# The mass ratio in the Fowler–Nordheim prefactor: a wrong derivation and its repair

The Fowler–Nordheim law, $J = AF^2\exp(-B/F)$, gives the current density $J$ that tunnels from a gate into an oxide under a field $F$. Two masses enter the model used here: the mass $m_e$ of the electrons in the emitting gate and their tunnelling mass $m_{ox}$ in the oxide. **The attempt in Section 2 is wrong.** It merges the two masses and so loses their ratio from the prefactor $A$.

## 1. Setting, conventions and premises

A negatively biased TiN gate injects electrons into an Al₂O₃ layer of thickness $t$ = 10 nm. The oxide field is $F$ = 6 MV/cm, so the voltage across the oxide is $V_{ox} = Ft$ = 6 V.

The $x$ axis points from the gate into the oxide, with the interface at $x = 0$. The elementary charge $q$ is positive, $F$ and $J$ are magnitudes, $h = 2\pi\hbar$, and $m_0$ is the free-electron mass. Energies are counted from the bottom of the emitter band. The barrier height $\phi$ is an energy: the step from the gate Fermi level to the oxide conduction-band edge at the interface.

The model rests on five premises.

1. **Emitter.** The gate is a degenerate electron gas at zero temperature. It has one isotropic parabolic band of mass $m_e$, with two spin states, filled up to $E_F = \hbar^2k_F^2/2m_e$.
2. **Barrier.** The oxide conduction-band edge is $U(x) = E_F + \phi - qFx$. The field is uniform, and there is no image potential.
3. **Motion.** Tunnelling is elastic and conserves the in-plane wave vector $k_\parallel$. Motion along $x$ in the oxide has the mass $m_{ox}$. The in-plane kinetic energy is taken as $\hbar^2k_\parallel^2/2m_e$ on both sides, so the normal energy $E_x = \hbar^2k_x^2/2m_e$ of the incident electron is conserved and fixes its transmission.
4. **Transmission.** The ratio $T$ of transmitted to incident flux is the WKB exponential with a prefactor of one.
5. **Collection.** Each electron that reaches the oxide conduction band is collected, and none flows back.

The following parameters are assumed. All results that depend on them belong to this model of the stack and are not measured properties of TiN or Al₂O₃.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Barrier height | $\phi$ | 2.5 eV |
| Fermi energy of the emitter | $E_F$ | 3 eV |
| Emitter mass | $m_e/m_0$ | 1 |
| Tunnelling mass in the oxide | $m_{ox}/m_0$ | 0.3 |

The mass ratio is then $r = m_e/m_{ox}$ = 3.33.

We label a state by the depth of its normal energy below the Fermi level, $\varepsilon = E_F - E_x$, which runs from 0 to $E_F$. Such an electron meets a barrier of height $\phi + \varepsilon$ and leaves it at the turning point

$$x_t = \frac{\phi+\varepsilon}{qF}. \tag{1}$$

This distance is 4.17 nm for $\varepsilon = 0$ and 9.17 nm for $\varepsilon = E_F$. Both are less than $t$, so each occupied state sees a triangular barrier.

## 2. The wrong attempt

**This section contains a faulty line, and its two answers are wrong.**

The attempt starts by writing the current as an integral of supply times transmission. It argues that the current flows through the oxide, so that the mass in the supply should be the oxide mass:

$$J = \frac{q\,m_{ox}}{2\pi^2\hbar^3}\int_0^{E_F}\varepsilon\,T(\varepsilon)\,d\varepsilon. \tag{W1}$$

It takes the WKB transmission of the triangle,

$$T(\varepsilon) = \exp\left[-\frac{4\sqrt{2m_{ox}}\,(\phi+\varepsilon)^{3/2}}{3\hbar qF}\right], \tag{W2}$$

and expands the exponent to first order in $\varepsilon$:

$$T \approx e^{-B/F}e^{-\varepsilon/d},\qquad B = \frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3\hbar q},\qquad d = \frac{\hbar qF}{2\sqrt{2m_{ox}\phi}}. \tag{W3}$$

With the upper limit moved to infinity, the integral of $\varepsilon e^{-\varepsilon/d}$ is $d^2$. Since $d^2$ is proportional to $1/m_{ox}$, the mass cancels from the prefactor:

$$J_{om} = \frac{q\,m_{ox}}{2\pi^2\hbar^3}\,d^2e^{-B/F} = \frac{q^3}{8\pi h\phi}\,F^2e^{-B/F}\qquad\text{(wrong)}. \tag{W4}$$

The subscript marks the omitted ratio. With $B$ = 148 MV/cm, the attempt reports the **wrong** value $J_{om}$ = 4.38 × 10⁻⁴ A/cm².

A second version of the slip notices that a mass ratio is missing and attaches it upside down, as if the oxide mass were to be expressed in units of the emitter mass:

$$J_{inv} = \frac{q^3}{8\pi h\phi}\,\frac{m_{ox}}{m_e}\,F^2e^{-B/F}\qquad\text{(wrong)}. \tag{W5}$$

This gives the **wrong** value $J_{inv}$ = 1.31 × 10⁻⁴ A/cm².

## 3. The symptom

### Units and slope do not reveal it

The ratio $r$ is dimensionless, so a check of units passes both wrong formulas. In a Fowler–Nordheim plot, $\ln(J/F^2)$ against $1/F$, both give straight lines of slope $-B$. A constant factor in $A$ shifts such a line without tilting it.

### A direct count of states gives more current

The emitter has $2/(2\pi)^3$ states per unit volume of real space and of wave-vector space. A state with $k_x > 0$ moves towards the interface at the velocity $v_x = \hbar k_x/m_e$. At fixed $k_x$ the occupied states fill a disc of area $\pi(k_F^2 - k_x^2)$. Summing charge times velocity times transmission over these states gives

$$J_{sum} = \frac{q\hbar}{4\pi^2m_e}\int_0^{k_F}k_x\,(k_F^2-k_x^2)\,T\,dk_x. \tag{2}$$

We insert the transmission (W2), with $\varepsilon = \hbar^2(k_F^2-k_x^2)/2m_e$, and integrate numerically. The result is $J_{sum}$ = 0.00141 A/cm². This is 3.21 times the first answer of the attempt and 10.7 times the second.

The two approximations in the attempt cannot explain a shortfall. The function $(\phi+\varepsilon)^{3/2}$ is convex and lies above its tangent, so linearising it raises $T$. Extending the integral to infinity adds a positive amount. A correct closed formula built on these two steps must lie **above** $J_{sum}$, yet both answers lie below it.

### With the barrier open, the attempt's supply still depends on the oxide

Setting $T = 1$ tests the supply apart from the tunnelling. The current is then the one-way flux of charge that arrives at the interface from inside the gate. Equation (2) gives

$$J_{open} = \frac{q\hbar k_F^4}{16\pi^2m_e} = \frac{3}{16}\,q\,n\,v_F = \frac{q\,m_eE_F^2}{4\pi^2\hbar^3}, \tag{3}$$

where $n = k_F^3/3\pi^2$ is the electron density and $v_F = \hbar k_F/m_e$ is the Fermi velocity. For the model gate, $n$ = 2.36 × 10²² cm⁻³ and $v_F$ = 1.03 × 10⁸ cm/s, so $J_{open}$ = 7.28 × 10¹⁰ A/cm². No property of the oxide appears in (3).

The same test applied to (W1) gives $q\,m_{ox}E_F^2/4\pi^2\hbar^3$, or 2.18 × 10¹⁰ A/cm². According to the attempt, changing the dielectric would change the number of electrons that strike the interface from inside an unchanged gate. This contradicts premise 1.

## 4. The faulty line

The fault lies in **(W1)**, the one line that the open-barrier test uses. Its mass comes from counting the occupied in-plane states at a given normal energy. Those states belong to the gate, so the mass is $m_e$. The effect of the oxide on the flux is already contained in $T$, which premise 4 defines as a ratio of fluxes.

Lines (W2) and (W3) are sound, as the next section shows. The cancellation in (W4) is the result of the fault: the emitter mass in the numerator has been replaced by the oxide mass, which then cancels the oxide mass in $d^2$.

The patch (W5) amounts to writing $m_{ox}^2/m_e$ for the mass in (W1). It fails the open-barrier test by a factor $r^2$, where the first version fails by a factor $r$.

## 5. The mended derivation

### Step 1: the supply carries the emitter mass

In the sum over states, the velocity and the interval of $k_x$ combine as $v_x\,dk_x = dE_x/\hbar$. Each in-plane state of one spin therefore brings a current $q\,dE_x/2\pi\hbar$ to the interface, whatever its mass.

At the depth $\varepsilon$, the occupied states have $\hbar^2k_\parallel^2/2m_e \le \varepsilon$. They fill a disc of area $2\pi m_e\varepsilon/\hbar^2$. Multiplying by $2/(2\pi)^2$ gives $m_e\varepsilon/\pi\hbar^2$ states per unit interface area, spin included. The product of this number, the current per state and the transmission is integrated over energy:

$$J_{sum} = \frac{q\,m_e}{2\pi^2\hbar^3}\int_0^{E_F}\varepsilon\,T(\varepsilon)\,d\varepsilon. \tag{4}$$

This is (2) written in the variable $\varepsilon$, and it replaces (W1). For $T = 1$ it returns (3).

### Step 2: the barrier carries the oxide mass

By premises 2 and 3, the wave function decays in the oxide at the local rate

$$\kappa(x) = \frac{\sqrt{2m_{ox}(\phi+\varepsilon-qFx)}}{\hbar}.$$

Premise 4 gives $T = e^{-G}$, where $G$ is twice the integral of $\kappa$ up to the turning point (1):

$$G(\varepsilon) = 2\int_0^{x_t}\kappa\,dx = \frac{4\sqrt{2m_{ox}}\,(\phi+\varepsilon)^{3/2}}{3\hbar qF} = b\left(1+\frac{\varepsilon}{\phi}\right)^{3/2}. \tag{5}$$

Here $b = B/F$, with $B$ as in (W3). This confirms (W2). In the setting, $b$ = 24.6, and the transmission at $\varepsilon = 0$ is $e^{-b}$ = 1.97 × 10⁻¹¹.

### Step 3: the energy window

The slope of $G$ at $\varepsilon = 0$ is $3b/2\phi$. Its inverse is the energy over which the transmission falls by a factor $e$:

$$d = \frac{2\phi}{3b} = \frac{\hbar qF}{2\sqrt{2m_{ox}\phi}},\qquad G \approx b + \frac{\varepsilon}{d}. \tag{6}$$

This confirms (W3). In the setting, $d$ = 67.6 meV. The linearised integrand $\varepsilon e^{-\varepsilon/d}$ peaks at $\varepsilon = d$, because the supply grows with depth while the transmission falls.

### Step 4: the law

We insert (6) into (4) and extend the integral to infinity:

$$J_{FN} = \frac{q\,m_e}{2\pi^2\hbar^3}\,d^2e^{-b} = \frac{q\,m_e}{2\pi^2\hbar^3}\cdot\frac{\hbar^2q^2F^2}{8m_{ox}\phi}\,e^{-b}.$$

Since $16\pi^2\hbar = 8\pi h$, the result is

$$\boxed{J_{FN} = AF^2e^{-B/F},\qquad A = \frac{q^3}{8\pi h\phi}\,\frac{m_e}{m_{ox}},\qquad B = \frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3\hbar q}} \tag{7}$$

The derivation fixes which way up the ratio stands. A heavier emitter mass puts more states into each energy interval, so $m_e$ is in the numerator. A heavier oxide mass narrows the window $d$, so $m_{ox}$ is in the denominator.

In the setting, (7) gives $J_{FN}$ = 0.00146 A/cm². This lies above $J_{sum}$, as Section 3 requires.

### Step 5: a bound on the two approximations

For $y \ge 0$ the second derivative of $(1+y)^{3/2}$ lies between 0 and $3/4$. Taylor's theorem, applied to (5) with $u = \varepsilon/d$, then gives

$$b + u \le G \le b + u + \frac{u^2}{6b}.$$

We use $e^{-z} \ge 1 - z$ for the quadratic term, together with $\int_0^\infty u^3e^{-u}\,du = 6$. With $u_F = E_F/d$, the integral (4) is bounded by

$$1 - \frac{1}{b} - (1+u_F)\,e^{-u_F} \le \frac{J_{sum}}{J_{FN}} \le 1. \tag{8}$$

In the setting, $u_F$ = 44.4 and the term containing it is 2.4 × 10⁻¹⁸. The lower bound is 0.959, and the numerical ratio is 0.963. The remaining gap between (7) and the direct count is thus accounted for by the linearisation.

The range of validity of (7) is that of premises 1 to 5, with $qFt \ge \phi + E_F$ for the triangular shape, and with $b \gg 1$ and $d \ll E_F$ to make the bounds in (8) close.

### Step 6: the premise that sets the ratio

The mass in the numerator of (7) depends on how premise 3 treats the in-plane motion. To see this, give the oxide an in-plane mass $m_t$ and keep $k_\parallel$ conserved. An electron whose total energy lies $w$ below the Fermi level then meets a barrier of height $\phi + w + \hbar^2k_\parallel^2/2m_t$.

In the linearised transmission, $\varepsilon$ is replaced by $w + \hbar^2k_\parallel^2/2m_t$. For $d \ll E_F$ and $m_td \ll m_eE_F$, the sums over $w$ and $k_\parallel$ can both be extended to infinity:

$$J = \frac{q\,e^{-b}}{2\pi^2\hbar}\int_0^\infty e^{-w/d}\,dw\int_0^\infty k_\parallel\,e^{-\hbar^2k_\parallel^2/2m_td}\,dk_\parallel = \frac{q^3}{8\pi h\phi}\,\frac{m_t}{m_{ox}}\,F^2e^{-b}. \tag{9}$$

Premise 3 is the case $m_t = m_e$, for which (9) is (7). The choice $m_t = m_{ox}$ defines a different model, whose prefactor has a ratio of one and so has the form of (W4). A prefactor must therefore be quoted together with its premise on the in-plane motion. The attempt adopted premise 3 and had to reproduce (2), so its errors are measured below against (7).

## 6. The size of the error

### In the current

The two wrong formulas are $J_{FN}/r^p$, with $p = 1$ for the omitted ratio and $p = 2$ for the inverted one. For the model TiN gate on 10 nm of Al₂O₃ at 6 MV/cm, the values are:

| Version | Mass factor | $A$ (A/V²) | $J$ (A/cm²) |
|---|---|---|---|
| Mended, (7) | $m_e/m_{ox}$ | 2.06 × 10⁻⁶ | 0.00146 |
| Wrong, omitted | 1 | 6.17 × 10⁻⁷ | 4.38 × 10⁻⁴ |
| Wrong, inverted | $m_{ox}/m_e$ | 1.85 × 10⁻⁷ | 1.31 × 10⁻⁴ |

Omitting the ratio makes the current too low by a factor of 3.33, a shortfall of 70 %. Inverting it makes the current too low by a factor of 11.1, a shortfall of 91 %. Both errors are more than ten times the 3.7 % by which the direct count lies below (7).

The factors $r$ and $r^2$ contain neither the field nor the barrier height. Within the range of (7), a change of bias therefore leaves the relative error unchanged. Whenever $m_{ox} < m_e$, both slips underestimate the leakage.

The current from each closed formula, divided by the direct count $J_{sum}$ of (2), is plotted against the oxide mass at fixed $m_e/m_0$ = 1, $\phi$ = 2.5 eV, $E_F$ = 3 eV and $F$ = 6 MV/cm. The mended law stays just above the direct count throughout, while the two wrong formulas fall away roughly as $1/r$ and $1/r^2$ when the oxide mass decreases. The three curves meet at $m_{ox} = m_e$, so a test with equal masses would reveal neither slip.

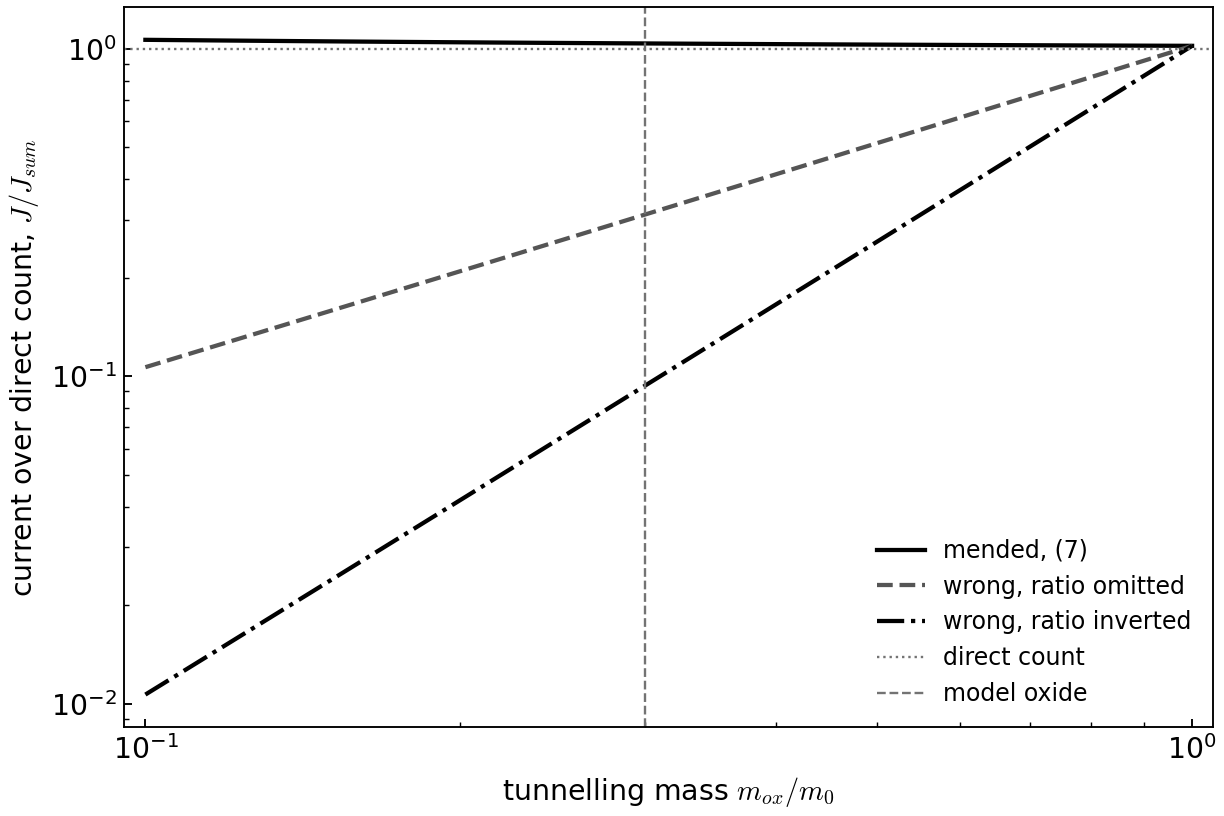

### In the voltage allowed by a leakage limit

Take the mended current at 6 MV/cm as a leakage limit. A wrong formula reaches this limit at a higher field $fF$, where

$$2\ln f + b\left(1-\frac{1}{f}\right) = p\ln r. \tag{10}$$

To first order, $f - 1 \approx p\ln r/(2+b)$, because the logarithmic slope of $J$ with respect to $F$ is $2 + b$ = 26.6.

Solving (10) numerically gives an allowed oxide voltage of 6.28 V with the ratio omitted and 6.59 V with it inverted. The correct value is 6 V. At the two wrongly allowed voltages, the model stack leaks $r$ and $r^2$ times the limit.

### In a barrier height fitted to one current

Suppose both masses are known and $\phi$ is adjusted until a wrong formula reproduces $J_{FN}$ at the given field. The fitted height is $z\phi$, where

$$\ln z + b\left(z^{3/2}-1\right) = -p\ln r. \tag{11}$$

To first order, the barrier comes out too low by $p\,\phi\ln r/(1+3b/2)$. The numerical solution of (11) gives a deficit of 80 meV with the ratio omitted and 161 meV with it inverted. The missing factor is then read as a lower band offset, although the interface of the model has not changed.

### In a barrier height and mass fitted to slope and intercept

Now suppose $m_e$ is known, and both $\phi$ and $m_{ox}$ are to be found from a straight Fowler–Nordheim line that obeys (7). Its slope gives $B$ and its intercept gives $A$. The oxide mass cancels from the product $AB^2$, so

$$AB^2 = \frac{2q\,m_e\phi^2}{9\pi^2\hbar^3},\qquad m_{ox} = \frac{9\hbar^2q^2B^2}{32\,\phi^3}. \tag{12}$$

The first relation yields $\phi$, and the second then yields $m_{ox}$.

A fit with a wrong prefactor returns other values, $\phi'$ and $m'$. It matches the slope if $m'\phi'^3 = m_{ox}\phi^3$. With the ratio omitted, matching the intercept requires $1/\phi' = r/\phi$, so $\phi' = \phi/r$ and $m' = r^3m_{ox}$. With the ratio inverted, it requires $m'/(m_e\phi') = r/\phi$, so $\phi' = \phi/\sqrt{r}$ and $m' = r^{3/2}m_{ox}$.

| Prefactor used in the fit | Barrier height (eV) | Tunnelling mass ($m_0$) |
|---|---|---|
| Mended, (7) | 2.50 | 0.300 |
| Wrong, omitted | 0.750 | 11.1 |
| Wrong, inverted | 1.37 | 1.83 |

Each pair, inserted in the formula that produced it, reproduces the same straight line, so the quality of the fit cannot tell them apart. The mended prefactor returns the assumed parameters of the model. Both wrong prefactors return a barrier that is too low and a tunnelling mass above $m_0$, although the line was generated with a mass below $m_0$.